## Overlay variance from fiducial marks on an EUV mask blank

### Problem

**Lecturer:** An electron-beam writer is to place an absorber feature over a buried defect in an EUV mask blank. The blank's map puts four fiducial marks at $(\pm a,\pm a)$, with $a$ = 60 mm, and the defect at $x$ = 40 mm, $y$ = 30 mm. Take the map as free of error. The writer reads each mark at its map position plus an offset $(u_i,v_i)$. The readings for this exercise are:

| Mark position | $u_i$ (nm) | $v_i$ (nm) |
|---|---|---|
| $(-a,-a)$ | 28 | -41 |
| $(a,-a)$ | 49 | -2 |
| $(a,a)$ | 15 | 18 |
| $(-a,a)$ | -12 | -15 |

Assume zero-mean reading errors, independent between marks and between axes, with standard deviation $s$ = 2 nm per coordinate. Assume that writing adds a further independent zero-mean error with standard deviation $w$ = 1 nm per coordinate.

(a) Fit translation, common scale and rotation, and predict the offset at the defect.

(b) Find the variance of that prediction and the overlay standard deviation per coordinate.

(c) Find the smallest $a$ that keeps this standard deviation within $b$ = 2 nm.

### Solution

**Student:** A rotation brings in sines and cosines. How can the fit be linear?

**Lecturer:** Our premise is that map positions pass into the writer's frame through a magnification $M$, a counterclockwise rotation $\varphi$ and a translation $(t_x,t_y)$, all constant during reading and writing. Define $m=M\cos\varphi-1$ and $\theta=M\sin\varphi$; to first order in $M-1$ and $\varphi$, these are the scale error and the angle. The true offset is linear in $p=(t_x,t_y,m,\theta)^T$:

$$\begin{pmatrix}u\\v\end{pmatrix}=G(x,y)\,p,\qquad G=\begin{pmatrix}1&0&x&-y\\0&1&y&x\end{pmatrix}.$$

For $N$ marks, stack the blocks $G(x_i,y_i)$ into a matrix $J$ and the readings into $d=Jp+\varepsilon$, where $\varepsilon$ holds the errors. Minimising $|d-J\hat p|^2$ gives $J^TJ\hat p=J^Td$.

**Student:** Four parameters come from the same readings. Surely they are coupled.

**Lecturer:** Multiply out, with $S=\sum_i(x_i^2+y_i^2)$:

$$J^TJ=\begin{pmatrix}N&0&\sum x_i&-\sum y_i\\0&N&\sum y_i&\sum x_i\\\sum x_i&\sum y_i&S&0\\-\sum y_i&\sum x_i&0&S\end{pmatrix}.$$

Put the origin at the mark centroid. Then $\sum x_i=\sum y_i=0$, and $J^TJ=\mathrm{diag}(N,N,S,S)$.

**Student:** That looks like a favour from your square.

**Lecturer:** The scale–rotation entry is $\sum(-x_iy_i+y_ix_i)$, which cancels mark by mark. For any layout with $S>0$,

$$\hat t_x=\frac{\sum u_i}{N},\quad \hat t_y=\frac{\sum v_i}{N},\quad \hat m=\frac{\sum(x_iu_i+y_iv_i)}{S},\quad \hat\theta=\frac{\sum(x_iv_i-y_iu_i)}{S}.$$

Here $N=4$ and $S=8a^2$ = 28800 mm². The readings give $\hat t_x$ = 20 nm, $\hat t_y$ = −10 nm and

$\hat m$ = (5640 nm·mm)/(28800 mm²) = 0.196 nm/mm,

$\hat\theta$ = (8760 nm·mm)/(28800 mm²) = 0.304 nm/mm.

The answer to (a) is therefore

$\hat u=\hat t_x+\hat m x-\hat\theta y$ = **18.7 nm**,

$\hat v=\hat t_y+\hat\theta x+\hat m y$ = **8.0 nm**.

**Student:** There is no mark at the defect. How can you assign an error there?

**Lecturer:** Propagate the reading errors. The parameter error $\hat p-p=(J^TJ)^{-1}J^T\varepsilon$ has zero mean. Since $\varepsilon$ has covariance $s^2$ times the identity,

$$\mathrm{Cov}(\hat p)=s^2(J^TJ)^{-1}=s^2\,\mathrm{diag}\!\left(\frac1N,\frac1N,\frac1S,\frac1S\right).$$

The four estimates are uncorrelated, so their contributions to the variance add. At distance $r=\sqrt{x^2+y^2}$ from the centroid,

$$\boxed{\sigma^2=\mathrm{Var}(\hat u)=\mathrm{Var}(\hat v)=s^2\left(\frac1N+\frac{r^2}{S}\right)}$$

and $\mathrm{Cov}(\hat u,\hat v)=s^2(xy-yx)/S=0$.

**Student:** Scale and rotation are both uncertain. Shouldn't that be $2r^2/S$?

**Lecturer:** In $\hat u$, scale contributes $s^2x^2/S$ and rotation $s^2y^2/S$, together $s^2r^2/S$. Your factor of two belongs to the mean squared length of the error vector, which is $2\sigma^2$.

With $r$ = 50 mm, part (b) gives

$\sigma^2$ = 1 nm² + 0.347 nm² = **1.35 nm²**,

so $\sigma$ = 1.16 nm. The independent writing error adds in variance, giving the model's overlay standard deviation

$\sigma_{\mathrm{ov}}=\sqrt{\sigma^2+w^2}$ = **1.53 nm**.

**Student:** Your $\sigma$ is smaller than $s$. Can a prediction beat the readings that produced it?

**Lecturer:** Yes, because $2N$ readings are pooled into four parameters. Averaged over the marks, $r^2$ equals $S/N$, so the mean prediction variance there is $2s^2/N$. For four marks that is $s^2/2$.

**Student:** Then the number of marks does the work, and I can crowd them near the centre.

**Lecturer:** Crowding leaves the translation term unchanged but raises the term $r^2/S$. Part (c) requires

$$s^2\left(\frac14+\frac{r^2}{8a^2}\right)+w^2\le b^2.$$

Provided that $b^2-w^2-s^2/4$ is positive, this becomes

$$a\ge a_{\min}=\frac{rs}{\sqrt{8\,(b^2-w^2-s^2/4)}}.$$

Here $b^2-w^2-s^2/4$ = 2 nm², so $a_{\min}$ = **25 mm**. Spreading the four marks farther lowers $\sigma_{\mathrm{ov}}$ towards $\sqrt{s^2/4+w^2}$ = 1.41 nm, the limit set in this model by the fitted translation and the writing error.

How much do we gain by spreading the marks? The plot shows $\sigma_{\mathrm{ov}}$ and the prediction's own $\sigma$ against $a$, with $r$ = 50 mm, $s$ = 2 nm and $w$ = 1 nm held fixed. The overlay curve falls steeply while the marks are crowded, crosses the budget $b$ at $a_{\min}$ and then flattens: at our $a$ = 60 mm it is only 0.12 nm above its limit, so a wider square would gain little.

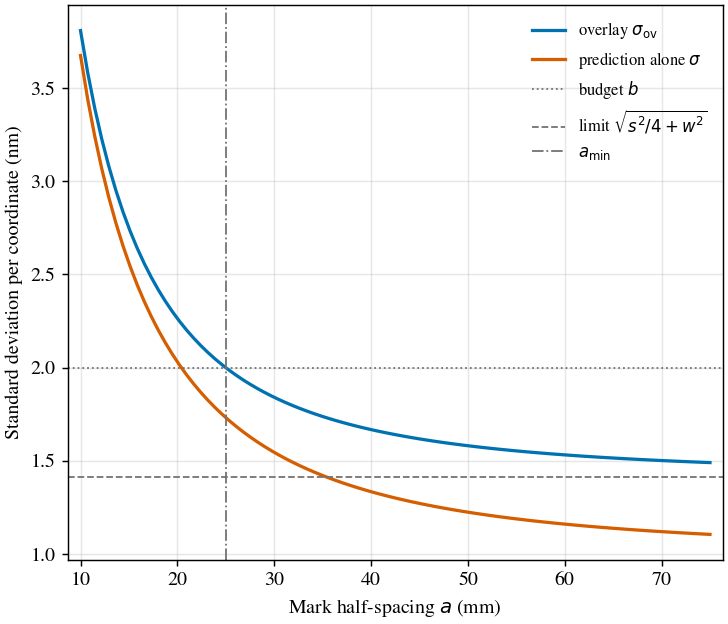

